Spot temperature and power balance of an electron-beam source

Conventions. A beam of current I and accelerating voltage V strikes the flat face of a metal charge. κ is the thermal conductivity, uniform and independent of temperature. The state is steady, heat moves by conduction, and the beam deposits its heat at the face. r is the distance from the beam axis on the face, R the distance from the point where the axis meets the face. q(r) is the absorbed power per area and P its integral over the face. k_B is the Boltzmann constant. Temperatures are absolute.

PROBLEM 1. Absorbed power
A fraction η_b of the beam electrons is backscattered. A backscattered electron keeps the fraction u of its energy, with mean ⟨u⟩. Find P. Evaluate ⟨u⟩ for the assumed model spectrum f(u) = 2u on 0 ≤ u ≤ 1. Energy carried off by secondary electrons and X-rays is left out.

Solution. I/e electrons arrive per second, each with energy eV. Backscattering returns the power η_b⟨u⟩IV, so

P = (1 − η_b⟨u⟩) I V.

Since 0 ≤ ⟨u⟩ ≤ 1, P lies between (1 − η_b)IV and IV. The lower limit belongs to backscattered electrons that keep all their energy. For the model spectrum

⟨u⟩ = ∫₀¹ u · 2u du = 2/3, P = (1 − 2η_b/3) I V.

PROBLEM 2. Central rise on a half-space
The charge fills a half-space, far inside which the temperature is T∞. Outside the heated area no heat crosses the face. Find the rise at r = 0 for
(a) a uniform disc, q = P/(πa²) for r < a and zero beyond;
(b) a Gaussian, q = P/(πa²) · exp(−r²/a²).

Solution. A power dP entering at one point of the face spreads through hemispheres of area 2πR². From −κ (dT/dR) 2πR² = dP the rise is dP/(2πκR). The conduction equation is linear, so the rises add. A ring of radius r carries dP = 2πr q dr and lies at distance r from the centre:

T(0) − T∞ = ∫ 2πr q dr/(2πκr) = (1/κ) ∫₀^∞ q(r) dr.

The factor r of the ring area cancels the 1/r of the point source.

(a) ∫ q dr = P/(πa), hence T(0) − T∞ = P/(πκa).
(b) ∫₀^∞ exp(−r²/a²) dr = √π a/2, hence T(0) − T∞ = P/(2√π κa).

A loss flux ℓ(r) leaving the face replaces q by q − ℓ. It lowers the centre by (1/κ)∫ℓ dr. If ℓ has the same profile as q, this amounts to subtracting the lost power from P in the formulas above.

PROBLEM 3. Comparing the two profiles
Compare the central rises at equal P and κ, first for equal a, then for equal power-weighted mean square radius ⟨r²⟩.

Solution. For equal a the ratio Gaussian to disc is √π/2 = 0.886.

The mean squares are ⟨r²⟩ = a²/2 for the disc and ⟨r²⟩ = a² for the Gaussian. Equal ⟨r²⟩ therefore requires a_Gauss = a_disc/√2, and the ratio becomes √(π/2) = 1.25. The order of the two profiles is reversed, so a quoted spot radius needs its definition.

PROBLEM 4. The cooled hearth
The charge is now a hemisphere of radius b, with the beam at the centre of its flat face. Its curved wall passes the heat flux h(T − T_w) to water at temperature T_w. The coefficient h lumps together the contact, the hearth wall and the water film. Find the central rise for the uniform disc with a < b.

Solution. Let G(r) be the rise at the centre per unit power entering at radius r. The conduction equation with an insulated face and a linear wall condition has a symmetric Green function. G(r) is therefore also the rise at r per unit power entering at the centre, and that field depends on R alone:

G(R) = (1/R − 1/b)/(2πκ) + 1/(2πb²h).

Check: the flux −κ dG/dR at R = b is 1/(2πb²), which equals hG(b). The gradient is radial, so no heat crosses the flat face away from the centre.

Averaging G over the disc gives the thermal resistance

R_th = (1/πa²) ∫₀^a 2πr G(r) dr = 1/(πκa) − 1/(2πκb) + 1/(2πb²h),

and T(0) − T_w = R_th P. The first term is the half-space result. The second removes the metal beyond b, and the third adds the wall. For b → ∞ the first term remains. If hb > κ, the hearth holds the spot cooler than a half-space with T∞ = T_w would.

PROBLEM 5. Heat lost from the hot face
The face is grey with emissivity ε and sees black surroundings at T_w. The vapour is a monatomic ideal gas of atomic mass m. Its enthalpy of vaporisation per atom, ΔH, is constant, and the volume of the condensed phase is neglected. Every vapour atom that strikes the metal sticks, and every atom that evaporates escapes without collisions. Find the loss flux L(T). Heat used to warm fresh metal up to T is left out.

Solution. The Clausius–Clapeyron equation gives the vapour pressure from a reference point (T_r, p_r):

p(T) = p_r exp[−(ΔH/k_B)(1/T − 1/T_r)].

In equilibrium as many atoms evaporate as strike the surface. With density n = p/(k_BT) and a Maxwell distribution this flux is

J = n √(k_BT/(2πm)) = p/√(2πm k_BT).

The same emission is taken to persist into vacuum.

Energy per atom: atoms crossing a plane are weighted by their normal speed. Their mean normal kinetic energy is then k_BT, and the two transverse directions add k_BT/2 each, in total 2k_BT. The vapour enthalpy contained in ΔH counts 5k_BT/2. A freely escaping atom therefore removes ΔH − k_BT/2, and

L(T) = εσ(T⁴ − T_w⁴) + J(T) (ΔH − k_BT/2).

Growth with temperature: put y = 2ΔH/(k_BT) − 1. The logarithmic derivative of the evaporative term with respect to ln T is y/2 − 1/y. It is positive for y > √2, so ΔH > 2k_BT suffices. L then rises with T.

PROBLEM 6. Self-consistent power balance
Losses leave from the beam disc, of area A = πa². Losses from the rest of the face are left out.
(a) Set up the balance with the loss flux uniform over the disc and equal to its central value.
(b) Now let the loss flux ℓ(r) follow the local temperature, with 0 ≤ ℓ(r) ≤ L(T(r)) and the centre as the hottest point. Bound T(0).
(c) How does the solution of (a) respond to P?

Solution. (a) The net input is uniform over the disc, so Problem 4 applies with P reduced by the lost power:

T₁ = T_w + R_th [P − A L(T₁)].

Define F(T) = T − T_w − R_th[P − A L(T)]. F rises with T wherever L does. F(T_w) is negative if A L(T_w) < P, and F is positive at the loss-free temperature T_f = T_w + R_th P. Hence there is one root T₁ between T_w and T_f.

(b) The centre obeys T(0) − T_w = R_th P − ∫₀^a 2πr G ℓ dr. As G and ℓ are not negative, T(0) ≤ T_f. As ℓ(r) ≤ L(T(0)) and ∫₀^a 2πr G dr = R_th A, also F(T(0)) ≥ 0, so T(0) ≥ T₁. Together

T₁ ≤ T(0) ≤ T_f.

The bracket also covers evaporated atoms that return, provided they leave the net loss between 0 and L.

(c) Differentiating the balance gives

dT₁/dP = R_th/(1 + R_th A L′(T₁)).

Since L′ > 0, the slope is smaller than R_th: losses that grow with temperature stabilise the spot.

PROBLEM 7. An aluminium-type charge in a water-cooled copper hearth
The beam has V = 10 kV, I = 0.3 A and a uniform disc of radius a = 5 mm. The hemispherical charge has b = 20 mm, the water T_w = 300 K, and the atoms the mass of Al, 26.98 amu. All other data are assumed parameters of a model charge:

η_b = 0.15, with the spectrum of Problem 1
κ = 100 W/(m K)
h = 10000 W/(m² K)
ε = 0.15
ΔH = 3 eV per atom
p_r = 1 Pa at T_r = 1500 K

Find the spot temperature and the power balance.

Solution.
Step 1, absorbed power. The beam carries 3000.0 W, of which P = 2700.0 W is absorbed.

Step 2, half-space rise. The disc formula gives 1719 K. A Gaussian with the same a would give 1523 K.

Step 3, hearth. R_th = 0.597 K/W. Here hb exceeds κ, so the hearth lowers the rise, to R_th P = 1611 K. The loss-free spot temperature is T_f = 1911 K.

Step 4, losses. At T_f the ratio ΔH/(k_BT) is 18.2, which exceeds 2, so L rises throughout the interval from T_w to T_f. The root of the balance is

T₁ = 1879 K.

There the vapour pressure is 108 Pa and the disc evaporates 4.44 mg/s.

Power balance at T₁, in W:

Backscattered: 300.0
Radiated: 8.3
Carried off by evaporation: 46.3
Conducted to the water: 2645.4

Evaporation takes more power than radiation. The water receives 98.0 % of the absorbed power.

Step 5, wall. The conducted power crosses the area 2πb², so the mean temperature of the charge at its curved wall lies Pc/(2πb²h) = 105 K above the water, with Pc the conducted power.

Step 6, response. The slope dT₁/dP is 0.468 K/W, below the loss-free value R_th.

The bounds T₁ and T_f on the central temperature draw apart as the beam current grows: T_f rises along a straight line, while T₁ bends away below it because the losses increase with temperature. Both are plotted against I at fixed V = 10 kV and a = 5 mm, with the other data of the model charge unchanged, and the vertical line marks I = 0.3 A.

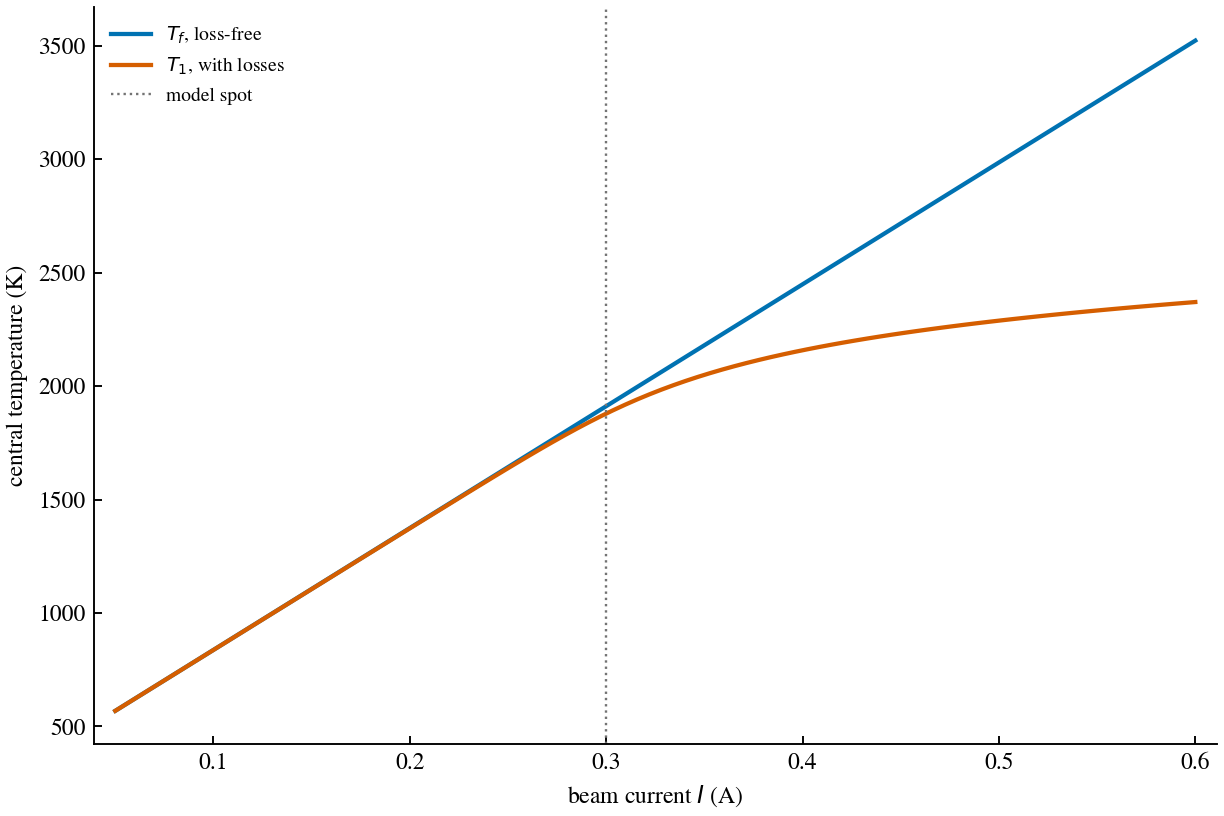

Result. Under the premises of Problem 6(b), the centre of the model spot lies between 1879 K and 1911 K. The width of this bracket, 32.6 K, is the most that the stated losses can lower the centre.